# Richardson extrapolation and two-point limits

## 1. Premises

A computed quantity $A(h)$ depends on a positive resolution parameter $h$. The wanted value is its limit $A$ as $h\to0$. Assume

$$A(h)=A+c\,h^q+R(h),\qquad |R(h)|\le K h^r\quad(0<h\le h_0),$$

with constants $A$, $c$, $K$ and exponents $0<q<r$. The bound on $R$ is the meaning of $R(h)=O(h^r)$. The refinement ratio $t>1$ stays fixed as $h$ shrinks.

For a charged defect in a periodic cube of edge $L$, take $h=1/L$. For a basis-set series with cardinal number $X$, take $h=1/X$.

## 2. Removing the leading error

**Predict first.** Two values, $A(h)$ and $A(h/t)$, are known, and so is $q$. Which multiple of the second must be taken so that subtracting the first removes $c$?

Replace $h$ by $h/t$ in the premise:

$$A(h/t)=A+c\,t^{-q}h^q+R(h/t).$$

The leading error has shrunk by $t^q$, so the multiple is $t^q$:

$$t^qA(h/t)-A(h)=(t^q-1)A+t^qR(h/t)-R(h).$$

Since $t>1$ and $q>0$, the factor $t^q-1$ is positive and may be divided out. Define

$$P(h)=\frac{t^qA(h/t)-A(h)}{t^q-1}.$$

The remainder bound holds at both $h$ and $h/t$, so the triangle inequality gives

$$|P(h)-A|\le\frac{t^{q-r}+1}{t^q-1}\,K h^r .$$

With $t$ fixed, this proves

$$\boxed{P(h)=A+O(h^r)}$$

The value of $c$ was not needed.

**Predict first.** Suppose the remainder is the single term $R(h)=b\,h^r$. Does it survive with the same sign?

Insert it into $t^qR(h/t)-R(h)$ and divide:

$$P(h)-A=\frac{t^{q-r}-1}{t^q-1}\,b\,h^r .$$

Because $q<r$, the numerator is negative. The surviving error therefore has the sign opposite to that of $b$.

## 3. Reading the exponent from three values

Now suppose that $q$ is unknown, and add the premise $c\ne0$.

**Predict first.** Which combination of $A(h)$, $A(h/t)$ and $A(h/t^2)$ contains neither $A$ nor $c$ to leading order?

A difference removes $A$:

$$D(h)=A(h)-A(h/t)=c(1-t^{-q})h^q+O(h^r).$$

The prefactor $g=c(1-t^{-q})$ is nonzero, so it can be taken out:

$$D(h)=g\,h^q\left[1+O(h^{r-q})\right],\qquad
D(h/t)=g\,t^{-q}h^q\left[1+O(h^{r-q})\right].$$

For sufficiently small $h$ both brackets are positive. The quotient then removes $g$, and with it $c$:

$$\frac{D(h)}{D(h/t)}=t^q\left[1+O(h^{r-q})\right].$$

Take the logarithm and use $\ln(1+x)=O(x)$ as $x\to0$:

$$\boxed{q=\frac{1}{\ln t}\ln\frac{A(h)-A(h/t)}{A(h/t)-A(h/t^2)}+O(h^{r-q})}$$

The logarithmic quotient is thus an estimate of $q$ at finite $h$. It equals $q$ when $R=0$.

## 4. The two-point basis-set limit

Let an energy component obey $E_X=E+aX^{-3}$ at two cardinal numbers $X>Y$.

**Predict first.** What do $X^3E_X$ and $Y^3E_Y$ have in common?

Multiplication gives

$$X^3E_X=X^3E+a,\qquad Y^3E_Y=Y^3E+a.$$

They share the term $a$. Subtract and divide by the positive number $X^3-Y^3$:

$$\boxed{E=\frac{X^3E_X-Y^3E_Y}{X^3-Y^3}}$$

This is the formula of Section 2 with $h=1/Y$, $t=X/Y$ and $q=3$, after numerator and denominator are multiplied by $Y^3$. If $E_X$ also contains a remainder $O(X^{-r})$ with $r>3$, the extrapolated value has an error $O(Y^{-r})$ at fixed $X/Y$.

## 5. The price: amplified noise

Let the two computed values carry errors $\delta_1$ at $h$ and $\delta_2$ at $h/t$, for example from incomplete self-consistency. Linearity of the formula gives

$$\delta P=\frac{t^q\delta_2-\delta_1}{t^q-1}.$$

**Predict first.** If $|\delta_1|\le\varepsilon$ and $|\delta_2|\le\varepsilon$, which signs do the most damage?

Opposite signs make the two contributions add. Hence

$$\boxed{|\delta P|\le\frac{t^q+1}{t^q-1}\,\varepsilon}$$

and equality is reached at $\delta_2=\varepsilon$, $\delta_1=-\varepsilon$. If the errors are instead independent, with zero mean and equal standard deviation $\sigma$, their variances add:

$$\sigma_P=\frac{\sqrt{t^{2q}+1}}{t^q-1}\,\sigma .$$

The worst-case factor can be written as $1+2/(t^q-1)$. It falls as $t^q$ grows and diverges as $t\to1$, so two nearly equal resolutions make a noisy pair. For the basis-set formula it becomes $(X^3+Y^3)/(X^3-Y^3)$, which is 2.46 for $X=4$, $Y=3$.

The factor does not contain $h$. Refining both calculations at fixed $t$ and $\varepsilon$ lowers the bound on the truncation error but leaves the noise bound unchanged.

## 6. Illustration: a charged oxygen vacancy in MgO

### The model

Represent the vacancy of charge $+ze$, with $z=2$, by a point charge in a homogeneous dielectric. Periodic repetition produces a simple cubic lattice of such charges, and a uniform background neutralises each cell. The average electrostatic potential is set to zero.

Let the ions relax, so that the static dielectric constant of MgO applies: $\epsilon=9.8$ at room temperature (compiled value, Hong 2013).

With the charge's own Coulomb potential removed, the potential at its site is $-\alpha ze/(4\pi\epsilon_0\epsilon L)$. Ewald's summation for this lattice gives, for any $s>0$,

$$\alpha=2\sqrt s+\frac1s-\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt{\pi s}\,|\mathbf n|)}{|\mathbf n|}+\frac{e^{-\pi|\mathbf n|^2/s}}{\pi|\mathbf n|^2}\right],$$

where $\mathbf n$ runs over integer triples. Summing through $|\mathbf n|^2=6$ at $s=1$ gives $\alpha=2.8373$.

The energy per cell is half the integral of charge density times potential. The background contributes zero because the average potential is zero. What remains is half the point charge times the potential at its site:

$$\frac{c}{L},\qquad c=-\frac{\alpha z^2e^2}{8\pi\epsilon_0\epsilon}=−8.34\ \text{eV Å}.$$

The model formation energy is then

$$E(L)=E_\infty+\frac{c}{L}+\frac{b}{L^3},$$

with assumed values $E_\infty=3$ eV and $b=30$ eV Å$^3$. Thus $q=1$ and $r=3$. Take an assumed conventional cell edge $d=4.2$ Å and three supercells with edges $2d$, $4d$ and $8d$, so that $t=2$.

| Supercell edge (Å) | $E(L)$ (eV) | $E(L)-E_\infty$ (eV) |
|---:|---:|---:|
| 8.40 | 2.0580 | -0.9420 |
| 16.8 | 2.5100 | -0.4900 |
| 33.6 | 2.7526 | -0.2474 |

### Extrapolate

**Predict first.** With $q=1$ and $t=2$, what are the weights of the two energies?

They are $2$ for the larger cell and $-1$ for the smaller:

$$P_1=2E(4d)-E(2d)=2.9620\ \text{eV},$$

$$P_2=2E(8d)-E(4d)=2.9953\ \text{eV}.$$

Section 2 predicts an error of $-\tfrac34 b/L^3$, where $L$ is the smaller edge of the pair. The errors are −38.0 meV for $P_1$ and −4.75 meV for $P_2$. Doubling both edges has reduced the error by $2^3$.

### Compare the cost

How large must one cell be to reach the error of $P_1$ without extrapolation? Solve

$$\frac{c}{L}+\frac{b}{L^3}=-\frac34\,\frac{b}{(2d)^3}$$

for $L$ beyond the smallest supercell. The result is $L=220$ Å. That cell has 2230 times the volume of the larger cell used for $P_1$, and at fixed atomic density it has the same multiple of atoms.

### Check the exponent

**Predict first.** Will the three energies return exactly $q=1$?

The term $b/L^3$ prevents it. The formula of Section 3 gives 0.898, which lies below $1$. Using this fitted exponent with the two larger cells would give 3.0337 eV, an error of 33.7 meV. That is larger in magnitude than the error of $P_2$, which used the exponent known from electrostatics.

### Include the noise

Assume that each energy is converged to within $\varepsilon=5$ meV. For $t=2$ and $q=1$ the worst-case factor is $3$, so the noise bound on either extrapolated energy is 15 meV.

This bound is smaller than the truncation error of $P_1$ but larger than that of $P_2$. For the first pair, larger cells attack the larger contribution; for the second, tighter convergence of each energy does. Adding the two contributions bounds the total error of $P_2$ by

$$\frac34\,\frac{b}{(4d)^3}+3\varepsilon=19.7\ \text{meV}.$$

Within this model, the limit obtained from the two larger supercells is therefore $2.995$ eV with that error bound.

$L$, the edge of a single cell or of the smaller cell in a pair, is varied in the plot at fixed $z=2$, $\epsilon=9.8$, $b=30$ eV Å$^3$, $t=2$ and $\varepsilon=5$ meV. Extrapolation lowers the truncation error throughout the range shown and makes it fall more steeply with $L$. For the pair it drops below the noise bound at $L=11.4$ Å, between the edges that belong to $P_1$ and $P_2$.

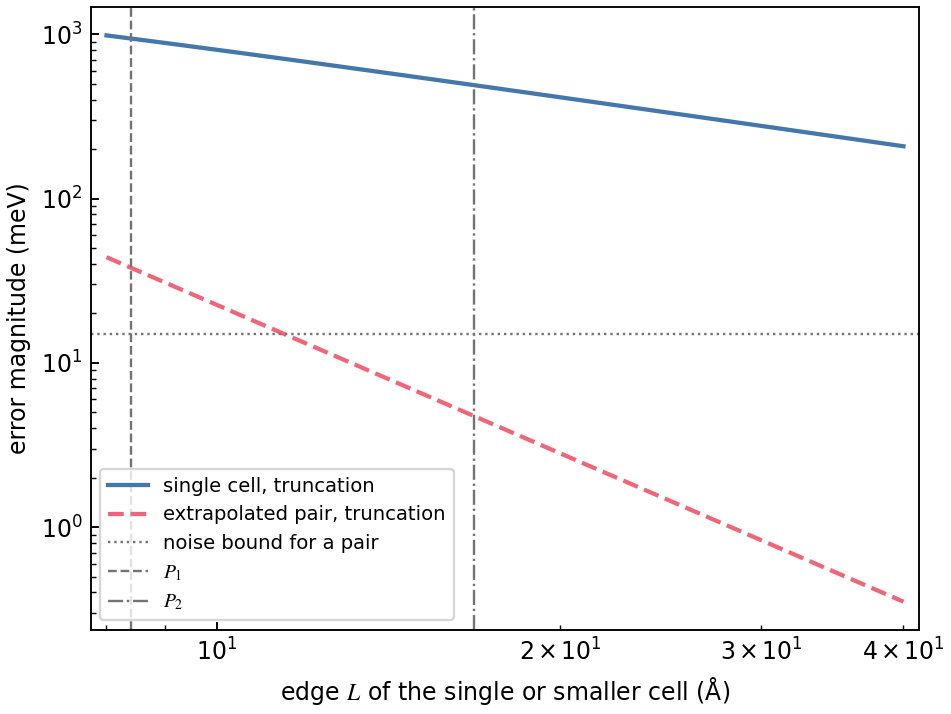

